## Critical charge of a restoring node for a finite pulse

A static memory cell consists of two cross-coupled inverters, A and B. A polysilicon resistor $R_f$ lies in each of the two feedback paths, between the output of one inverter and the gate of the other. An ionising particle generates charge near the output of A, and the collected charge arrives as a current pulse of finite duration. The critical charge $Q_{\rm crit}$ is the smallest collected charge that upsets the cell. It follows from a competition between the pulse, which displaces the node, and the conducting transistor, which restores it.

### Premises and sign convention

1. The output of A is initially at the supply voltage $V_{DD}$, and the pulse pulls it down. Excursions are counted positive in the direction of the disturbance: $v_d(t)$ is $V_{DD}$ minus the potential of the output of A, and $v(t)$ is $V_{DD}$ minus the potential of the gate of B. Both vanish before the pulse.
2. The pulse starts at $t=0$ and draws the current
$$I(t)=\frac{Q}{\tau}\,e^{-t/\tau},\qquad t\ge 0,$$
with $Q>0$ and $\tau>0$. Its time integral is $Q$. The current does not depend on the node potential as long as $0\le v_d\le V_{DD}$.
3. The conducting transistor of A acts as a linear resistor $R$ between its output and the supply over the same range.
4. The gate of B has a constant capacitance $C_g$ to a fixed potential. The capacitance of the output of A is set to zero, and the feedback resistors are linear and free of capacitance.
5. The output of B stays constant while $v<\Delta V$. The cell counts as upset if $v$ reaches $\Delta V$, where $0<\Delta V<V_{DD}$.

By premise 5 the gate of A stays at a constant potential up to the upset, so $R$ stays constant as well.

### Reduction to a single node

The current drawn from the output of A is supplied by the transistor and by the gate capacitance of B. Kirchhoff's current law gives
$$I=\frac{v_d}{R}+C_g\frac{dv}{dt}.$$
The second current flows through the feedback resistor, so that
$$v_d=v+R_fC_g\frac{dv}{dt}.$$
Inserting this expression into the current law yields
$$C\,\frac{dv}{dt}+\frac{v}{R}=\frac{Q}{\tau}\,e^{-t/\tau},\qquad C=C_g\left(1+\frac{R_f}{R}\right). \tag{1}$$
This is the equation of one node with capacitance $C$ and restoring resistance $R$. The feedback resistor enters through the effective capacitance $C$. The restoring time is
$$RC=(R+R_f)\,C_g .$$
For $R_f=0$ the two nodes coincide and $C=C_g$.

### Solution for the excursion

Define the ratio of pulse time to restoring time,
$$r=\frac{\tau}{RC},$$
and take $r\ne 1$ at first. Multiplying (1) by $e^{t/RC}/C$ turns the left side into a total derivative:
$$\frac{d}{dt}\left(v\,e^{t/RC}\right)=\frac{Q}{C\tau}\,e^{(1/RC-1/\tau)t}.$$
The difference of rates in the exponent is
$$\frac{1}{RC}-\frac{1}{\tau}=\frac{r-1}{\tau}.$$
Integration from $0$ to $t$ with $v(0)=0$ gives
$$v\,e^{t/RC}=\frac{Q}{C}\,\frac{e^{(1/RC-1/\tau)t}-1}{r-1}.$$
Multiplication by $e^{-t/RC}$ leads to
$$v(t)=\frac{Q}{C}\,\frac{e^{-t/RC}-e^{-t/\tau}}{1-r}. \tag{2}$$
For $r<1$ the numerator and the denominator are both positive at $t>0$, and for $r>1$ both are negative. Hence $v>0$ for all $t>0$.

### The peak

The derivative of (2) can be written as
$$\frac{dv}{dt}=\frac{Q}{C\tau}\,e^{-t/\tau}\,\frac{1-r\,e^{(1/\tau-1/RC)t}}{1-r}.$$
At $t=0$ the fraction equals 1.

- For $r<1$ the exponential in the numerator grows with time. The numerator falls from $1-r>0$ and changes sign once.
- For $r>1$ the exponential decays. The numerator rises from $1-r<0$ towards 1 and again changes sign once, while the denominator is negative.

In both cases $v$ rises up to a single time $t_p$ and falls afterwards. The condition $dv/dt=0$ reads
$$e^{-t_p/\tau}=r\,e^{-t_p/RC}, \tag{3}$$
and its logarithm gives
$$t_p=RC\,\frac{r\ln r}{r-1}. \tag{4}$$
Inserting (3) into (2) cancels the factor $1-r$:
$$v_{\max}=\frac{Q}{C}\,\frac{e^{-t_p/RC}(1-r)}{1-r}=\frac{Q}{C}\,e^{-t_p/RC}.$$
With (4) this becomes
$$v_{\max}=\frac{Q}{C}\,r^{\,r/(1-r)}. \tag{5}$$

For $r=1$ the right side of the total-derivative equation is constant, and integration gives $v=(Q/C)(t/\tau)e^{-t/\tau}$. The peak lies at $t_p=\tau$ and has the height $Q/(eC)$, where $e$ is the base of natural logarithms. Since $r\ln r/(r-1)\to1$ as $r\to1$, equations (4) and (5) include this case as their limit.

### The critical charge

The peak (5) is proportional to $Q$. It therefore reaches $\Delta V$ for one value of the charge:
$$\boxed{\,Q_{\rm crit}=C\,\Delta V\,r^{-r/(1-r)}=C\,\Delta V\,r^{\,r/(r-1)},\qquad r=\frac{\tau}{RC}\,} \tag{6}$$
Because $r/(r-1)=1+1/(r-1)$ and $Cr=\tau/R$, an equivalent form is
$$Q_{\rm crit}=\frac{\tau\,\Delta V}{R}\,r^{\,1/(r-1)}. \tag{7}$$

**Fast pulse.** For $r\to0$ the product $r\ln r$ vanishes, so the logarithm of the last factor in (6), $r\ln r/(r-1)$, tends to zero. Then
$$Q_{\rm crit}\to C\,\Delta V .$$

**Slow pulse.** For $r\to\infty$ the logarithm of the last factor in (7), $\ln r/(r-1)$, tends to zero. Then
$$Q_{\rm crit}\to\frac{\tau\,\Delta V}{R}.$$
This is the condition that the initial current $Q/\tau$, flowing through $R$, produces the voltage $\Delta V$.

**Bounds.** The quantities $\ln r$ and $r-1$ have the same sign, so both logarithms are positive at every finite $r>0$, with the value 1 at $r=1$. Consequently
$$Q_{\rm crit}>C\,\Delta V\quad\text{and}\quad Q_{\rm crit}>\frac{\tau\,\Delta V}{R}.$$
Each limiting expression is a lower bound. At $r=1$ the two bounds coincide, and $Q_{\rm crit}$ is $e$ times their common value.

The critical charge bends smoothly from one bound to the other, and on the logarithmic scale it lies farthest above the larger of the two where they cross, at $r=1$. The plot shows $Q_{\rm crit}$ from (6) and both bounds in units of $C\,\Delta V$ against $r$, with $R$, $C$ and $\Delta V$ held fixed while the pulse time $\tau$ varies.

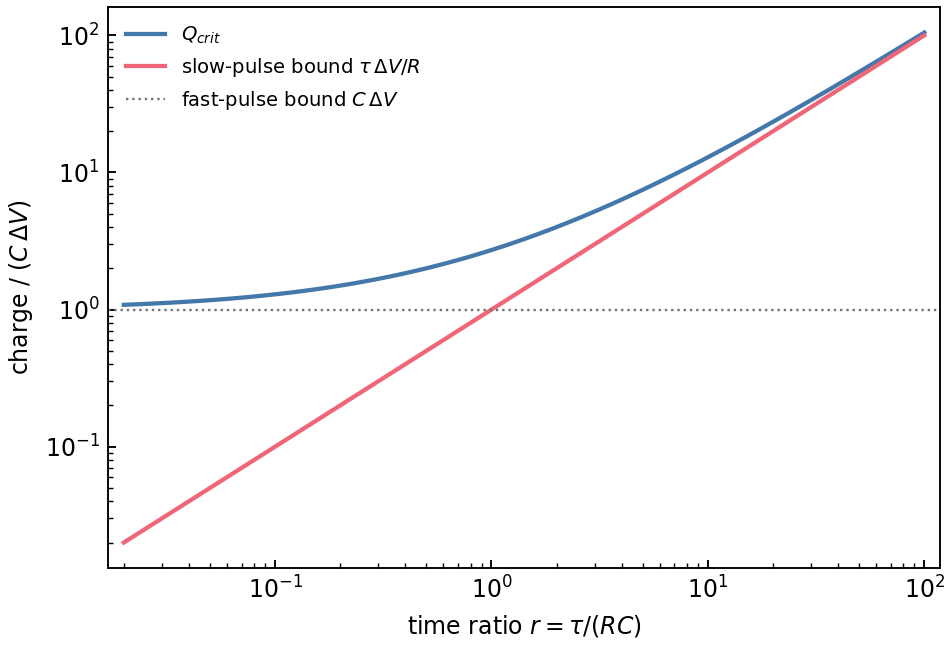

### Effect of the feedback resistor

Let $R$, $C_g$, $\tau$ and $\Delta V$ be fixed. Increasing $R_f$ lengthens $RC$ and lowers $r$. The response of (7) follows from
$$\frac{d}{dr}\,\frac{\ln r}{r-1}=\frac{1-1/r-\ln r}{(r-1)^2}.$$
The inequality $\ln r\ge 1-1/r$, with equality at $r=1$ alone, makes this derivative negative for $r\neq1$. The function is continuous at $r=1$, so $r^{1/(r-1)}$ decreases with $r$ throughout. A larger feedback resistor thus raises the critical charge.

Premises 2 and 3 require that the output of A remain between the supply rails. This can be checked at $Q=Q_{\rm crit}$ in two steps.

- Up to $t_p$, $dv/dt\ge0$. The feedback equation gives $v_d\ge v\ge0$, and the current law gives $v_d\le RI\le RQ_{\rm crit}/\tau$.
- After $t_p$, $dv/dt<0$. The current law gives $v_d>0$, and the feedback equation gives $v_d\le v\le\Delta V$. The second bound above shows that $\Delta V<RQ_{\rm crit}/\tau$.

Hence $0\le v_d\le RQ_{\rm crit}/\tau$ at all times, and a sufficient condition for the linear description is
$$\frac{RQ_{\rm crit}}{\tau}=\Delta V\,r^{\,1/(r-1)}\le V_{DD}. \tag{8}$$

The condition restricts the fast limit for a cell with $R_f>0$. At $t=0$ the gate has not moved, and the pulse sees $R$ and $R_f$ in parallel. At the critical charge the initial output excursion is
$$v_d(0^+)=\frac{R_f}{R+R_f}\,\Delta V\,r^{\,1/(r-1)}.$$
At fixed $R_f/R>0$ it grows without bound as $r\to0$ and leaves the range of the premises. For $R_f=0$, in contrast, $v_d=v\le\Delta V<V_{DD}$ up to the critical charge, and the linear range holds at every $r$.

### Numerical illustration

Consider a model cell with a supply of $V_{DD}=$ 1.5 V. All its other parameters are assumed: a restoring resistance $R=$ 10 kΩ, polysilicon feedback resistors $R_f=$ 100 kΩ, a gate capacitance $C_g=$ 1.2 fF, an upset excursion $\Delta V=$ 0.6 V and a pulse time $\tau=$ 200 ps.

The effective capacitance is
$$C=C_g\left(1+\frac{R_f}{R}\right)=13.2\ \text{fF},$$
and the restoring time is $RC=$ 132 ps. The time ratio is therefore $r=$ 1.52. By (4) the gate excursion peaks at $t_p=$ 161 ps.

The two lower bounds are $C\,\Delta V=$ 7.92 fC and $\tau\,\Delta V/R=$ 12.0 fC. Equation (6) gives
$$Q_{\rm crit}=26.9\ \text{fC}.$$

Condition (8) is met: $RQ_{\rm crit}/\tau=$ 1.34 V lies below the supply voltage.

For the same cell with $R_f=0$, the restoring time is $RC_g=$ 12.0 ps and the ratio is $r=$ 16.7. The critical charge is then 14.4 fC. In this model the feedback resistors raise the critical charge by a factor of 1.87.